# How does the minimum thickness for dislocation multiplication respond when I change one thing in a GaAsSb/GaAs(001) film?

I am planning a GaAs$_{1-x}$Sb$_x$ film on GaAs(001) with 8% Sb and a thickness of 40 nm. I want to know whether a dislocation segment pinned at both ends can bow out and act as a source inside the film. The criterion I have is

$$\varepsilon h \ge \frac{b(1-\nu)}{2(1+\nu)\cos\lambda}.$$

Which way, and by how much, does the threshold thickness move if I change one of the following and leave the rest alone?

1. The Sb content goes up to 10%.
2. The film already contains misfit dislocations, one every 100 nm in both in-plane directions.
3. The film is elastically stiffer, with the same Poisson ratio.
4. The Poisson ratio is smaller, with the same shear modulus.
5. Glide has to overcome a friction stress.
6. The pinned segment runs parallel to the interface instead of up the glide plane.
7. The pins are a fixed 30 nm apart, however thick the film gets.

---

## Answer

The threshold falls for changes 1 and 6, rises for 2, 4 and 5, and stays put for 3. In case 7, extra thickness cannot start the source at your composition. All of this follows from a competition between two lengths: the shortest segment that the stress can operate, and the longest segment that the film can hold.

### Premises and conventions

The film is a model of your system: an isotropic elastic layer with uniform equibiaxial strain and a stress-free surface. Here $\varepsilon$ is the magnitude of the in-plane elastic strain and $h$ is the film thickness. Image forces are left out, and the line tension is $T=Gb^2/2$ for every line direction. Friction is zero except in change 5.

The numbers use these assumed parameters:

- strain per unit Sb fraction $k=$ 0.08, so that $\varepsilon=kx$ in the coherent film
- Burgers vector length $b=$ 0.4 nm
- Poisson ratio $\nu=$ 0.3
- shear modulus $G=$ 30 GPa

The thicknesses below are therefore results of the model.

For the glide system take the plane $(111)$ and the Burgers vector along $[10\bar1]$. The plane meets the interface along $[1\bar10]$. Two angles matter:

- $\lambda$ is the angle between the Burgers vector and the in-interface direction $[110]$, which is perpendicular to that intersection. Hence $\cos\lambda=1/2$.
- $\phi$ is the acute angle between the film normal and the steepest line in the glide plane. Hence $\cos\phi=\sqrt{2/3}$.

"Operates" means that the segment bows through its critical semicircle while the arc is still inside the film. Unless stated otherwise, the pinned segment lies along the steepest line of the glide plane.

### Where the criterion comes from

**The stress.** With no stress normal to the surface, Hooke's law gives the in-plane stress magnitude

$$\sigma=2G\,\frac{1+\nu}{1-\nu}\,\varepsilon .$$

Its shear component on the glide plane, along the Burgers vector, is

$$\tau=\sigma\cos\lambda\cos\phi .$$

Reversing the sign of the strain reverses the side to which the segment bows, so the threshold depends on the magnitude of $\varepsilon$.

**The shortest operable source.** Let a segment of length $L$ bow into a circular arc of half-angle $\alpha$. The arc length $s$ and the swept area $A$ are

$$s=\frac{L\alpha}{\sin\alpha},\qquad A=\frac{L^2(\alpha-\sin\alpha\cos\alpha)}{4\sin^2\alpha}.$$

The energy is $Ts-\tau bA$. Setting its derivative with respect to $\alpha$ to zero gives

$$\tau b=\frac{2T\sin\alpha}{L}.$$

The right-hand side is largest at $\alpha=\pi/2$, the semicircle. Above that stress no equilibrium arc exists. Operation therefore requires

$$\tau\ge\frac{2T}{bL}=\frac{Gb}{L},\qquad\text{or}\qquad L\ge L_{\min}=\frac{Gb}{\tau}.$$

**The longest source that fits.** Measured along its steepest line, the glide plane has width $w=h/\cos\phi$ inside the film. A segment along that line needs $L\le w$.

**The two together.** A source exists if $L_{\min}\le h/\cos\phi$. Inserting $\tau$ cancels both $G$ and $\cos\phi$:

$$\varepsilon h\ge K,\qquad K=\frac{b(1-\nu)}{2(1+\nu)\cos\lambda},\qquad h_0=\frac{K}{\varepsilon}.$$

A closed loop around this segment must also pass outside both pins, which requires $w>L$. Repeated loop emission inside the film thus needs at least the thickness $h_0$; reaching $h_0$ alone does not guarantee it.

**Your starting point.** The coherent strain is 0.640%, and $K=$ 0.215 nm. The shortest operable source is 41.2 nm long, and the threshold is $h_0=$ 33.7 nm. Your 40 nm film lies above it.

Each change below starts again from this state.

### 1. More Sb

**Reasoning.** More Sb means more strain and more stress. A larger stress can operate a shorter segment, and a shorter segment fits into a thinner film. The threshold must fall. Since $K$ contains no composition in this model, $h_0\propto1/x$.

**Calculation.** Going from 8% to 10% Sb gives

$$h_1=h_0\,\frac{x_0}{x_1},$$

which is 26.9 nm, a drop of 20%. The linear estimate $\Delta h/h_0=-\Delta x/x_0$ would give a drop of 25%. It overshoots because the curve $1/x$ flattens as $x$ grows.

### 2. Misfit dislocations already present

**Reasoning.** Misfit dislocations take up part of the mismatch, so less elastic strain is left to drive the source. The shortest operable segment becomes longer, and the threshold must rise.

**Calculation.** Each dislocation contributes $b\cos\lambda$ of in-plane displacement perpendicular to its line. Take equal arrays of spacing $S$ in the two perpendicular directions, with all these contributions relieving the misfit and the other Burgers components cancelling over each array. Treat the averaged remaining strain as uniform:

$$\varepsilon_2=kx_0-\frac{b\cos\lambda}{S},\qquad h_2=\frac{K}{\varepsilon_2}.$$

For $S=$ 100 nm the strain drops to 0.440%, and the threshold rises to 49.0 nm, an increase of 45.5%. Your 40 nm film is now below the threshold, so the source that could operate in the coherent film can no longer do so.

You can also ask at which spacing this shutdown occurs. Setting $\varepsilon_2h=K$ gives

$$S_{\rm stop}=\frac{b\cos\lambda}{kx_0-K/h}.$$

For your film this is 197 nm. Once the spacing is smaller than that, even the longest steep segment that fits is too short to operate.

### 3. A stiffer film

**Reasoning.** It is tempting to say that a stiffer film carries more stress and so needs less thickness. But the line tension is also proportional to $G$. The segment is pushed harder and resists bending more strongly, by the same factor. The threshold should not move.

**Calculation.** Raise $G$ from 30 to an assumed 36 GPa at fixed strain. The resolved stress rises from 291 to 349 MPa. The stress required by a segment of given length, $Gb/L$, rises by the same factor. Their ratio is unchanged:

$$\frac{\tau L}{Gb}=2\,\frac{1+\nu}{1-\nu}\,\frac{\varepsilon L\cos\lambda\cos\phi}{b}.$$

The threshold stays at 33.7 nm.

### 4. A smaller Poisson ratio

**Reasoning.** With $G$ fixed, the factor $(1+\nu)/(1-\nu)$ sets the biaxial stress per unit strain. It decreases when $\nu$ decreases. The line tension in this model has no $\nu$ in it, so nothing compensates the weaker drive. The threshold must rise.

**Calculation.** For a small change,

$$\frac{d\ln h_0}{d\nu}=-\frac{2}{1-\nu^2}.$$

Going from 0.3 to an assumed 0.25, this slope predicts an increase of 11.0%. The full formula gives 37.5 nm, an increase of 11.4%.

### 5. Friction on the glide plane

**Reasoning.** A friction stress $\tau_f$ opposes the advancing line. The part of the stress left to bend the segment is $\tau-\tau_f$, so the source must be longer and the film thicker. The threshold must rise without bound as $\tau$ approaches $\tau_f$ from above.

**Calculation.** The operating condition becomes $\tau-\tau_f\ge Gb/L$. With $L\le h/\cos\phi$,

$$h_f=\frac{Gb\cos\phi}{\tau-\tau_f}=\frac{h_0}{1-\tau_f/\tau}.$$

For an assumed friction stress of 100 MPa the threshold is 51.3 nm, an increase of 52.3%. This puts your 40 nm film below the threshold.

Friction also changes the answer to question 3. The stress $\tau$ scales with $G$, whereas $\tau_f$ is held fixed here, so the cancellation is lost. With the stiffer film and the same friction stress the threshold is 47.1 nm. Stiffening now lowers the threshold, because friction uses up a smaller share of the drive.

### 6. A pinned segment parallel to the interface

**Reasoning.** A segment along the steepest line uses its whole length to span the film. A parallel segment spans no thickness at all; only its bow does. At the critical semicircle the bow reaches out by the radius, $L/2$. The same source therefore needs half the room, and the threshold should halve.

**Calculation.** Let the segment make an angle $\psi$ with the steepest line, where $0\le\psi\le\pi/2$. Measured from the segment's midpoint, the semicircle extends $L/2$ along the steepest line on one side. On the other side its furthest point is a pin, at distance $(L/2)\cos\psi$. The fit condition is

$$\frac{L}{2}(1+\cos\psi)\le\frac{h}{\cos\phi}.$$

The stress condition $L\ge L_{\min}$ does not depend on $\psi$ because the line tension does not. Combining the two,

$$h_\psi=h_0\,\frac{1+\cos\psi}{2}.$$

For $\psi=0$ this returns $h_0$. For $\psi=\pi/2$ it gives 16.8 nm, half the starting value. The criterion in your question thus belongs to the steep segment; for another orientation its right-hand side carries the factor $(1+\cos\psi)/2$.

### 7. Pins at a fixed separation

**Reasoning.** In the starting case a thicker film helps because it can hold a longer source. If the pin separation is fixed at $L_0$, that benefit disappears. Once the segment fits, its operating stress is $Gb/L_0$, whatever the thickness. Extra thickness at constant strain then has no effect.

**Calculation.** Your pins are 30 nm apart, while the strain at 8% Sb requires at least 41.2 nm. The source does not operate at any thickness with this strain. What can start it is a larger strain. Setting $L_{\min}=L_0$ gives

$$x_{L}=\frac{K}{kL_0\cos\phi},$$

which is 11.0% Sb. At that composition the steep segment needs a film of thickness $L_0\cos\phi=$ 24.5 nm to fit.

This case shows how to read the inequality. For steep segments, $\varepsilon h\ge K$ says that the film has room for an operable source. It does not say that pins with the required separation are present.

### The responses side by side

| Change | Direction of threshold | New threshold (nm) |
|---|---|---|
| Starting state | reference | 33.7 |
| More Sb | down | 26.9 |
| Misfit dislocations present | up | 49.0 |
| Stiffer film, no friction | none | 33.7 |
| Smaller Poisson ratio | up | 37.5 |
| Friction stress | up | 51.3 |
| Segment parallel to interface | down | 16.8 |
| Fixed pins, starting strain | no finite threshold | none |

To predict the sign for another change, ask two questions. Does it alter $L_{\min}$, the shortest source that the stress can operate? Does it alter the room that this source needs in the film? Sb content, prior relaxation, Poisson ratio and friction act through the first. Segment orientation acts through the second. Stiffness without friction changes neither.

Misfit dislocations raise the threshold most at low Sb content, whereas turning the segment parallel to the interface halves it at every composition. The curves show the threshold thickness against Sb content without friction, for $b=$ 0.4 nm and $\nu=$ 0.3, with the misfit dislocations kept 100 nm apart. For a steep segment, your 40 nm film reaches the threshold at 6.73% Sb if it is coherent, but only at 9.23% if it contains these dislocations, and your composition lies between the two.

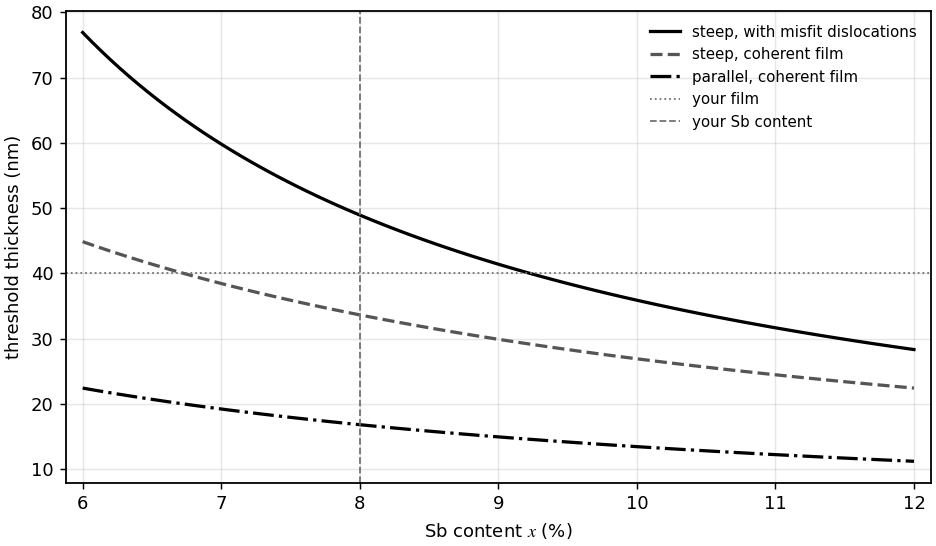

